# Loss of driving force in a short bonded ligament

Dear colleague,

As your copper pad peels inward from both edges, the strip that is still bonded gets shorter, and the soft dielectric beneath it lets the copper relax before the crack arrives. The energy release rate therefore falls as the debond advances. For a remaining bonded half-length $b$ the result derived below is

$$G=G_{ss}\tanh^2\!\left(\frac{b}{\ell}\right),\qquad \ell=\sqrt{\frac{E'ht}{\mu}},\qquad G_{ss}=\tfrac12E'h\,e^2 .$$

Here $h$ and $E'$ are the thickness and plane-strain modulus of the film, $t$ and $\mu$ are the thickness and shear modulus of the layer under it, and $e$ is the effective mismatch strain, which is defined in section 2.

## 1. Premises and conventions

Let $x$ run across the pad, from edge to edge, and let $y$ run along it. The pad occupies $-L<x<L$ and is long in $y$. All energies are per unit length in $y$. The premises are these.

1. **Film.** The copper is linearly elastic, in plane stress through its thickness ($\sigma_z=0$), and stays flat. Its in-plane displacement is uniform through the thickness.
2. **Layer.** The polymer is linearly elastic and sits on a rigid substrate. It stores energy through simple shear alone. Any in-plane energy of its own is taken to be unaffected by debonding.
3. **Debond.** The crack runs between film and layer. The bonded part is $-b<x<b$. The detached parts slide without friction, and the pad edges are free of traction.
4. **Symmetry.** Both crack fronts advance together, by the same distance.

The displacement $u(x)$ of the film is measured relative to the substrate, starting from the state in which the film is held in perfect registry with it. In that reference state $u=0$ everywhere, the layer is unsheared, and the film carries the elastic mismatch strain $\varepsilon_m$ in both $x$ and $y$. Positive $\varepsilon_m$ means a stretched film.

## 2. From the biaxial mismatch to one effective strain

Write the in-plane elastic law of the film as

$$\sigma_x=E'(\varepsilon_x+\nu\varepsilon_y),\qquad \sigma_y=E'(\varepsilon_y+\nu\varepsilon_x).$$

For an isotropic film with Young's modulus $E$ and Poisson ratio $\nu$, this holds with $E'=E/(1-\nu^2)$. Section 8 gives the two constants for a cubic film.

Since the pad is long in $y$ and follows the substrate in that direction, $\varepsilon_y=\varepsilon_m$ stays fixed. Across the pad, the displacement adds to the mismatch: $\varepsilon_x=\varepsilon_m+u'$, where the prime on $u$ denotes $d/dx$. Substitution gives

$$\sigma_x=E'(u'+e),\qquad e=(1+\nu)\,\varepsilon_m .$$

This defines the effective mismatch strain. The factor $1+\nu$ enters because the stretch held along $y$ also raises the stress along $x$.

The elastic energy density is

$$\tfrac12(\sigma_x\varepsilon_x+\sigma_y\varepsilon_y)
=\tfrac12E'(\varepsilon_x^2+2\nu\varepsilon_x\varepsilon_y+\varepsilon_y^2).$$

Completing the square in $\varepsilon_x$ turns this into

$$\tfrac12E'(\varepsilon_x+\nu\varepsilon_y)^2+\tfrac12E'(1-\nu^2)\varepsilon_y^2
=\tfrac12E'(u'+e)^2+\tfrac12E'(1-\nu^2)\varepsilon_m^2 .$$

The last term does not depend on $u$. Integrated over the whole pad, it gives a constant

$$U_0=E'(1-\nu^2)\varepsilon_m^2\,hL,$$

which is the same for every $b$. It is the energy of the stretch along $y$, and this debond cannot release it.

## 3. The energy of the pad and its layer

Under the bonded part, the top of the layer moves by $u$ and its bottom is fixed. The shear strain is $u/t$, the shear stress is $\tau=\mu u/t$, and the energy per unit area of layer is $\tfrac12\mu(u/t)^2t=\mu u^2/(2t)$. Under the detached parts the layer carries no shear. The total energy is therefore

$$U[u;b]=U_0+\int_{-L}^{L}\tfrac12E'h\,(u'+e)^2\,dx+\int_{-b}^{b}\frac{\mu u^2}{2t}\,dx .$$

Equilibrium makes $U$ stationary. For a small change $\delta u$,

$$\delta U=\int_{-L}^{L}E'h\,(u'+e)\,\delta u'\,dx+\int_{-b}^{b}\frac{\mu}{t}\,u\,\delta u\,dx=0 .$$

Integrate the first term by parts, separately on the bonded part and on each detached part. Because $\delta u$ is arbitrary, each contribution must vanish:

- in the bonded part, $E'h\,u''=\mu u/t$;
- in the detached parts, $u''=0$;
- at the pad edges, $u'+e=0$;
- at the fronts $x=\pm b$, the film stress $E'(u'+e)$ is continuous.

The second and third conditions make the stress $\sigma_x$ zero throughout the detached parts. Continuity then makes it zero at the fronts as well. The bonded part is thus governed by

$$u''=\frac{u}{\ell^2},\qquad u'(\pm b)=-e,\qquad \ell^2=\frac{E'ht}{\mu}.$$

The energy is quadratic in $u$, and its second-order part, $\int\tfrac12E'h(\delta u')^2dx+\int\mu(\delta u)^2/(2t)\,dx$, is positive for every nonzero $\delta u$. The stationary state is therefore the unique minimum.

## 4. Displacement and stress in the ligament

The general solution is $u=A\sinh(x/\ell)+B\cosh(x/\ell)$. The two end conditions read

$$\frac{A}{\ell}\cosh\frac b\ell\pm\frac{B}{\ell}\sinh\frac b\ell=-e .$$

Subtracting them gives $B=0$, and adding them gives $A=-e\ell/\cosh(b/\ell)$. Hence

$$u(x)=-e\,\ell\,\frac{\sinh(x/\ell)}{\cosh(b/\ell)},\qquad
\sigma_x(x)=E'e\left[1-\frac{\cosh(x/\ell)}{\cosh(b/\ell)}\right].$$

For a stretched film, the right half moves left and the left half moves right, so both halves contract towards the centre. The stress is greatest at the centre, where it equals

$$\sigma_x(0)=E'e\left[1-\operatorname{sech}(b/\ell)\right].$$

This lies below the fully constrained value $E'e$ for every finite $b$.

## 5. The stored energy

The detached parts have $u'+e=0$ and add nothing beyond their share of $U_0$. With the equilibrium $u$ inserted, the energy is

$$U(b)-U_0=\frac12\int_{-b}^{b}\left[E'h\,(u'+e)^2+\frac{\mu}{t}u^2\right]dx .$$

Split the square as $(u'+e)^2=(u'+e)e+(u'+e)u'$. The product rule and the equilibrium equation give

$$E'h\,(u'+e)u'=\frac{d}{dx}\big[E'h\,(u'+e)u\big]-E'h\,u''u
=\frac{d}{dx}\big[E'h\,(u'+e)u\big]-\frac{\mu}{t}u^2 .$$

The last term cancels the layer energy in the integrand. The total derivative integrates to zero, because $u'+e=0$ at both fronts. What remains is

$$U(b)-U_0=\frac12E'h\,e\int_{-b}^{b}(u'+e)\,dx
=\frac12E'h\,e\,\big[2be+u(b)-u(-b)\big].$$

From section 4, $u(b)=-u(-b)=-e\ell\tanh(b/\ell)$, so

$$U(b)=U_0+E'h\,e^2\left[b-\ell\tanh\frac b\ell\right].$$

The term in $b$ is the energy of a fully constrained strip. The term in $\tanh$ is the reduction that the compliant layer permits.

## 6. The energy release rate

Let each front advance by $da$. The bonded half-length changes by $db=-da$, and the new crack area per unit length in $y$ is $2\,da$, since there are two fronts. The substrate is fixed and the edges are free, so no external force does work. The energy release rate per front is then

$$G=-\frac{dU}{2\,da}=\frac12\frac{dU}{db}
=\frac12E'h\,e^2\left[1-\operatorname{sech}^2\frac b\ell\right].$$

With $1-\operatorname{sech}^2=\tanh^2$, this becomes

$$\boxed{\,G=\tfrac12E'h\,e^2\,\tanh^2\!\left(\frac b\ell\right)=G_{ss}\tanh^2\!\left(\frac b\ell\right)}$$

**A second route.** Look again at the functional $U[u;b]$ in section 3. When $b$ changes, $u$ changes too, but $U$ is stationary with respect to $u$, so that change contributes nothing at first order. The explicit dependence on $b$ sits in the limits of the layer integral. Each limit contributes the layer energy at its front, which gives

$$\frac{dU}{db}=2\,\frac{\mu\,u(b)^2}{2t},\qquad
G=\frac{\mu\,u(b)^2}{2t}=\frac{\mu e^2\ell^2}{2t}\tanh^2\frac b\ell .$$

Since $\mu\ell^2/t=E'h$, this is the boxed result. It also gives you a way to read $G$ from a displacement: within this model, the slip $u(b)$ of the film at the front, together with $\mu$ and $t$, fixes the driving force.

**If one side debonds alone.** The equations of the ligament contain no reference to its position on the pad. Its energy therefore depends on the bonded length $c=2b$ and not on where that length lies. A single moving front has $G=dU/dc=\tfrac12\,dU/db$, which is the same value.

## 7. What the formula implies

**Long ligament.** As $b/\ell\to\infty$, $G\to G_{ss}$. The fractional loss is $1-G/G_{ss}=\operatorname{sech}^2(b/\ell)$. Because $\cosh z>\tfrac12e^{z}$ (here $e^z$ is the exponential function), this loss is smaller than $4\exp(-2b/\ell)$.

**Short ligament.** As $b/\ell\to0$, $\tanh(b/\ell)$ approaches $b/\ell$, and

$$G\to G_{ss}\frac{b^2}{\ell^2}=\frac{\mu e^2b^2}{2t}.$$

The film thickness and film modulus have cancelled. In this limit the copper contracts almost freely, the film at each front moves by $eb$, and the driving force is the shear energy per unit area which that motion puts into the layer at the front. Since $\tanh z<z$ for $z>0$, this expression is an upper bound on $G$ at every $b$.

**Half the driving force.** Setting $\tanh^2(b/\ell)=\tfrac12$ gives $b=\ell\ln(1+\sqrt2)$, or 0.881 $\ell$.

**Arrest.** Suppose the interface has a constant toughness $\Gamma$ with $0<\Gamma<G_{ss}$, and that the debond grows quasi-statically to the minimum of the total energy $U(b)+2\Gamma(L-b)$. The derivative of this sum with respect to $b$ is $2(G-\Gamma)$, which vanishes at

$$b^*=\ell\,\operatorname{artanh}\sqrt{\Gamma/G_{ss}} .$$

The second derivative is $2\,dG/db=(4G_{ss}/\ell)\tanh(b/\ell)\operatorname{sech}^2(b/\ell)$, which is positive, so $b^*$ is a minimum. If $L>b^*$, the debond runs in from the edges and stops with a ligament of width $2b^*$ still attached. If $L\le b^*$, it does not start.

## 8. A copper pad on a soft polymer dielectric

Take a pad of thickness 1 µm and half-width 80 µm on a polymer layer of thickness 1 µm, cooled by 100 K to 293 K from a stress-free state. The copper is assumed to be a (001)-oriented crystal with its edges along the cube axes. The polymer is a model layer with an assumed shear modulus of 0.1 GPa. The rigid substrate has an assumed linear expansion of 3 ppm/K.

**Film constants.** For this orientation, $\sigma_z=C_{12}(\varepsilon_x+\varepsilon_y)+C_{11}\varepsilon_z=0$ fixes $\varepsilon_z=-(C_{12}/C_{11})(\varepsilon_x+\varepsilon_y)$. Inserting this into $\sigma_x=C_{11}\varepsilon_x+C_{12}(\varepsilon_y+\varepsilon_z)$ gives the law of section 2 with

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad \nu=\frac{C_{12}}{C_{11}+C_{12}} .$$

The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) yield $E'=$ 81.0 GPa and $\nu=$ 0.419.

**Mismatch.** On cooling by $\Delta T$, the copper would shrink by $\alpha_{Cu}\Delta T$ if free, while the substrate shrinks by $\alpha_s\Delta T$. The elastic strain of the held film is $\varepsilon_m=(\alpha_{Cu}-\alpha_s)\Delta T$. With the compiled value $\alpha_{Cu}=$ 16.5 ppm/K (Kaye and Laby Online), assumed constant over the interval, $\varepsilon_m=$ 0.135 % and $e=(1+\nu)\varepsilon_m=$ 0.192 %.

**Scales.** The transfer length is $\ell=$ 28.5 µm, and the long-ligament driving force is $G_{ss}=$ 0.149 J/m². As the debond advances, the formulas give:

| $b$ (µm) | $b/\ell$ | $G/G_{ss}$ | $G$ (J/m²) | $\sigma_x(0)$ (MPa) |
|---|---|---|---|---|
| 80 | 2.81 | 0.986 | 0.146 | 137 |
| 60 | 2.11 | 0.943 | 0.140 | 118 |
| 40 | 1.41 | 0.786 | 0.117 | 83.4 |
| 20 | 0.703 | 0.367 | 0.0546 | 31.7 |

In the last row, less than half of the long-ligament driving force is left.

**Arrest.** For an assumed interface toughness $\Gamma=$ 0.03 J/m², the intact pad has $G>\Gamma$ at its edges, so the debond starts. It stops at $b^*=$ 13.8 µm, leaving a bonded strip 27.5 µm wide. These figures belong to the model pad, since they rest on the assumed polymer, substrate, crystal orientation and toughness.

Arrest occurs where the falling driving force meets the toughness, as the plot of $G$ against $b$ shows for this pad, with film and layer each 1 µm thick, $\mu=$ 0.1 GPa and a cooling of 100 K. Read it from right to left, as the debond advances: $G$ first stays close to $G_{ss}$, then drops and crosses $\Gamma=$ 0.03 J/m² at $b^*$. To the left of that crossing $G$ is smaller than $\Gamma$, so the remaining ligament stays attached.

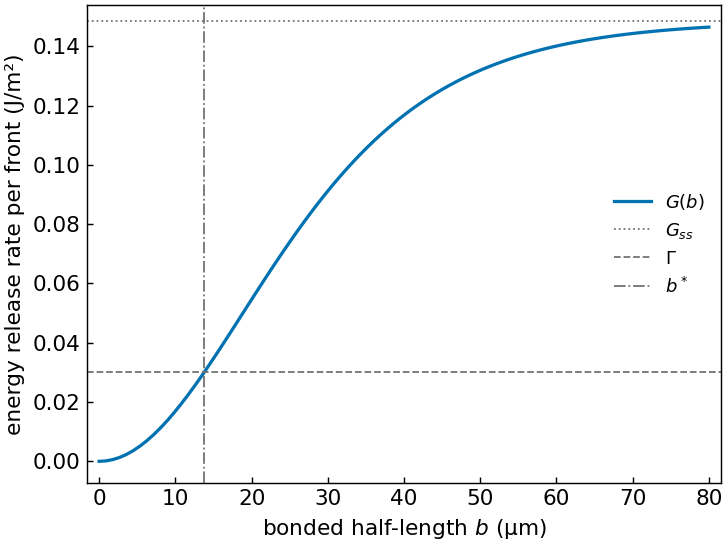

